# Density-based monolayer and growth per cycle: limits and scaling

## Definitions and dimensional analysis

Consider a film of fixed composition, with molar mass $M$ per formula unit and mass density $\rho$. Each cycle of atomic layer deposition adds the same mean thickness $g$, the growth per cycle (GPC). One formula unit occupies the volume $v=M/(\rho N_A)$, where $N_A$ is the Avogadro constant. Per unit area, a cycle therefore adds $\Gamma=g/v$ formula units and the mass $\mu=\rho g$.

A product $(M/N_A)^x\rho^y$ is a length if $x+y=0$ and $-3y=1$. This fixes the length as $v^{1/3}$ up to a numerical factor. We set that factor to 1 by treating each formula unit as a cube. A monolayer of cubes has the thickness $h$ and the areal density $\sigma$:

$$h=\left(\frac{M}{\rho N_A}\right)^{1/3},\qquad \sigma=\frac{h}{v}=h^{-2}.$$

The fraction of a monolayer grown per cycle is

$$\theta=\frac{\Gamma}{\sigma}=\frac{g}{h}=g\left(\frac{\rho N_A}{M}\right)^{1/3}=\mu\left(\frac{N_A}{M}\right)^{1/3}\rho^{-2/3}.$$

The three quantities $g$, $M/N_A$ and $\rho$ involve two dimensions, mass and length. By the Buckingham theorem they form one independent dimensionless group, which we take to be $\theta$. It is a pure power law in each variable, so it has no correction terms at small or large $g$, $M$ or $\rho$. The crossover $\theta=1$ lies at $g=h$, and one monolayer's worth of material takes $1/\theta$ cycles.

## Cubes and crystal planes

A cubic cell of edge $a$ with $Z$ formula units has $v=a^3/Z$, so

$$h=\frac{a}{Z^{1/3}}.$$

Define a crystal layer as the slab between successive lattice planes of spacing $d$. It holds $\sigma_d=d/v$ formula units per unit area, and a cycle adds the fraction $\theta_d=\Gamma/\sigma_d=g/d$ of it. The two conventions are related by

$$\frac{\sigma_d}{\sigma}=\frac{d}{h},\qquad \frac{\theta_d}{\theta}=\frac{h}{d}.$$

Rock-salt TiN has a face-centred cubic lattice with $Z=4$, and each N atom is displaced from a Ti atom by $a/2$ along a cube axis. The reciprocal lattice vectors have indices $(ijl)$ that are all odd or all even. We label each family of planes by the shortest such vector along its normal. With $Q=i^2+j^2+l^2$,

$$d=\frac{a}{\sqrt Q},\qquad \frac{d}{h}=\frac{4^{1/3}}{\sqrt Q}.$$

The two lengths would cross at $Q=4^{2/3}$, which is 2.52. The smallest allowed value is $Q=3$, so every family of lattice planes in rock salt has $d<h$ and $\theta_d>\theta$. Towards large indices, $\theta_d/\theta$ grows as $\sqrt Q$. The two widest spacings are:

- **(111):** $d=a/\sqrt3$ and $\sigma_d=4/(\sqrt3\,a^2)$. The Ti–N displacement projects onto the normal as $d/2$. Ti and N planes therefore alternate, and one layer contains one plane of each.
- **(200):** $d=a/2$ and $\sigma_d=2/a^2$. The displacement projects as $0$ or $d$, so each plane contains both Ti and N.

In the window $d<g<h$, a cycle adds more than one crystal layer but less than one monolayer of cubes.

## Numbers for a model of TiN

Take a model rock-salt TiN crystal with an assumed cell edge of 0.42 nm and an assumed GPC of 0.03 nm. Results that depend on these two values are the model's. Atomic masses of 47.867 amu for Ti and 14.007 amu for N give a molar mass of 61.87 g/mol. The model density $4M/(N_Aa^3)$ is then 5.55 g/cm³, and a cycle adds 1.62 formula units per nm².

| Layer | Thickness (nm) | Thickness / $h$ | Formula units per nm² | Fraction per cycle | Cycles per layer |
|---|---|---|---|---|---|
| Cubes | 0.265 | 1 | 14.3 | 0.113 | 8.82 |
| (111) | 0.242 | 0.916 | 13.1 | 0.124 | 8.08 |
| (200) | 0.210 | 0.794 | 11.3 | 0.143 | 7 |

The fraction per cycle exceeds $\theta$ by 9.11 % for (111) and by 26.0 % for (200). These two percentages are independent of $a$ and $g$.

## Void fraction

Let uniformly distributed voids occupy a fraction $p$ of the film, and keep $\rho$, $h$ and $\theta$ for the dense crystal. The mean density is $\rho(1-p)$, so the cube edge becomes $h_p=h(1-p)^{-1/3}$. The effect on the monolayer fraction $\theta_p$ depends on which quantity is held fixed.

At fixed thickness per cycle, $\theta_p=g/h_p$, and the binomial series gives

$$\frac{\theta_p}{\theta}=(1-p)^{1/3}=1-\frac p3-\frac{p^2}{9}+O(p^3).$$

At fixed mass per cycle, $\Gamma$ is fixed and $\theta_p=\Gamma h_p^2$, so

$$\frac{\theta_p}{\theta}=(1-p)^{-2/3}=1+\frac{2p}{3}+\frac{5p^2}{9}+O(p^3).$$

For small $p$, the leading correction at fixed mass is twice as large as at fixed thickness and has the opposite sign. An assumed void fraction of 0.1 gives the factors 0.965 at fixed thickness and 1.07 at fixed mass. As $p\to1$, the first factor vanishes and the second diverges, each as a power of the solid fraction $1-p$.

For a given $\Gamma$, the cube count $\Gamma h_p^2$ equals the count in dense crystal layers, $\Gamma h^3/d$, when $(1-p)^{2/3}=d/h$. In rock salt this crossover lies at

$$p^*=1-\left(\frac dh\right)^{3/2}=1-2Q^{-3/4},$$

which is 0.123 for (111) and 0.293 for (200). Below $p^*$ the cube count is the smaller of the two, and above $p^*$ it is the larger.

The condition $(1-p)^{2/3}=d/h$ appears as an intersection when the fraction per cycle, divided by $\theta$, is plotted against the void fraction. At fixed mass per cycle, the cube count rises as $(1-p)^{-2/3}$ and crosses the constant level $h/d$ of the dense layers at $p^*$, which is 0.123 for (111) and 0.293 for (200). At fixed thickness per cycle, the cube count instead falls as $(1-p)^{1/3}$; none of the curves depends on $a$ or $g$.

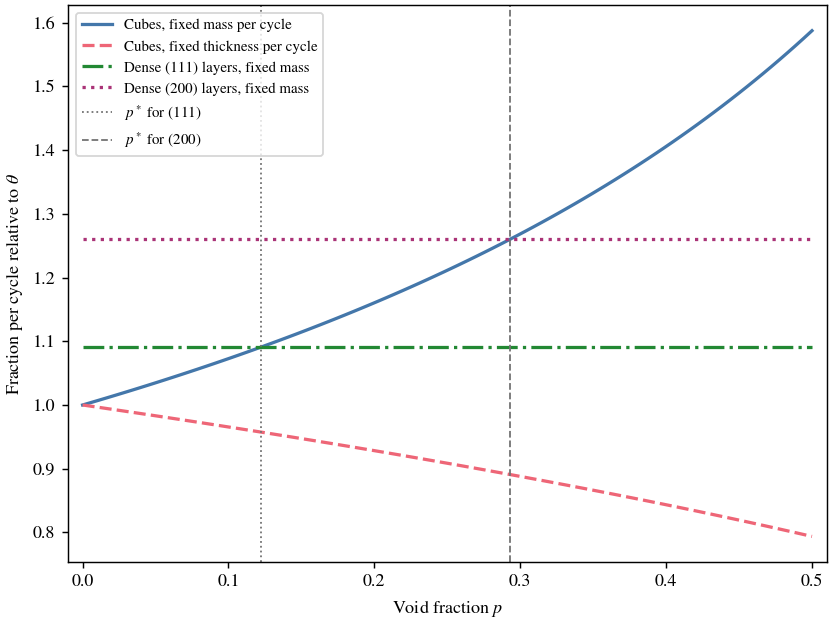

## Elastic strain

Take a dense single-crystal film with unit normal $\mathbf u$ along [111] or [100], an equal biaxial in-plane strain $\varepsilon$ (positive in tension) and a traction-free surface. We assume linear elasticity and work to first order in $\varepsilon$. The strain tensor is $\varepsilon_{\alpha\beta}=\varepsilon\,\delta_{\alpha\beta}+s\,u_\alpha u_\beta$, with $s$ to be determined.

In the cube axes, Hooke's law gives the stresses $\tau_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz})$ and $\tau_{xy}=2C_{44}\varepsilon_{xy}$, with cyclic permutations. For both orientations the traction points along $\mathbf u$ and equals $(C_{11}+2C_{12})\varepsilon+C_us$, where

$$C_{[111]}=\frac{C_{11}+2C_{12}+4C_{44}}{3},\qquad C_{[100]}=C_{11}.$$

Zero traction requires $s=-\kappa\varepsilon$ with $\kappa=(C_{11}+2C_{12})/C_u$. The spacing of the planes parallel to the surface follows the normal strain $\varepsilon+s$, while $h$ follows one third of the volume strain $3\varepsilon+s$:

$$\frac{\delta d}{d}=(1-\kappa)\varepsilon,\qquad \frac{\delta h}{h}=\left(1-\frac\kappa3\right)\varepsilon,\qquad \delta\ln\frac dh=-\frac{2\kappa}{3}\varepsilon .$$

Tension thus widens the gap between $d$ and $h$, and compression narrows it. Comparing this first-order shift with the unstrained gap $\ln(h/d)$ defines the strain scale

$$\varepsilon^*=\frac{3}{2\kappa}\ln\frac hd .$$

For $|\varepsilon|\ll\varepsilon^*$, the choice of layer changes the fraction per cycle more than strain does.

The compiled values for TiN (listed by X. Wang et al. 2016, temperature not stated) are 625 GPa for $C_{11}$, 165 GPa for $C_{12}$ and 163 GPa for $C_{44}$. The last two columns below are for an assumed tensile strain of 0.5 %.

| Planes | $\kappa$ | $\varepsilon^*$ (%) | Change of $h$ (%) | Change of $d/h$ (%) |
|---|---|---|---|---|
| (111) | 1.78 | 7.34 | 0.20 | −0.59 |
| (200) | 1.53 | 22.7 | 0.25 | −0.51 |

## Number of cycles

To convert deposited amount into covered area, assume a flat substrate divided into columns of area $h^2$. In each cycle, each column independently gains one cube with probability $\theta$, where $0<\theta<1$. After $n$ cycles the number of cubes in a column is binomially distributed, and the mean thickness is $n\theta h=ng$. A column stays bare with probability $(1-\theta)^n$, so the covered fraction is

$$f=1-(1-\theta)^n=1-e^{-n/n_c},\qquad n_c=-\frac{1}{\ln(1-\theta)}=\frac1\theta-\frac12+O(\theta).$$

For $n\theta\ll1$, the binomial expansion gives

$$f=n\theta\left[1-\frac{(n-1)\theta}{2}+\dots\right],$$

where the correction counts cubes that land on columns already covered. For $n\gg n_c$, the bare fraction is exponentially small, so $n_c$ marks the crossover from linear growth of the coverage to saturation. With one monolayer's worth of material, $n\theta=1$, the coverage tends to $1-e^{-1}$ as $\theta\to0$.

Treating $n$ as continuous, the bare fraction falls to a chosen value $b$ at $n_b=n_c\ln(1/b)$. The mean thickness at that point is

$$t_b=n_bg=h\ln\frac1b\left[1-\frac\theta2+O(\theta^2)\right].$$

As $\theta\to0$, this thickness is set by $h$ and $b$ and becomes independent of the GPC. At the other end, a single cycle suffices once $\theta\ge1-b$.

For the model film, $n_c$ is 8.31 cycles. A bare fraction of 0.01 is reached after 39 whole cycles, and $t_b$ is 1.148 nm. The leading term of the expansion gives 1.218 nm, and including the first correction gives 1.149 nm.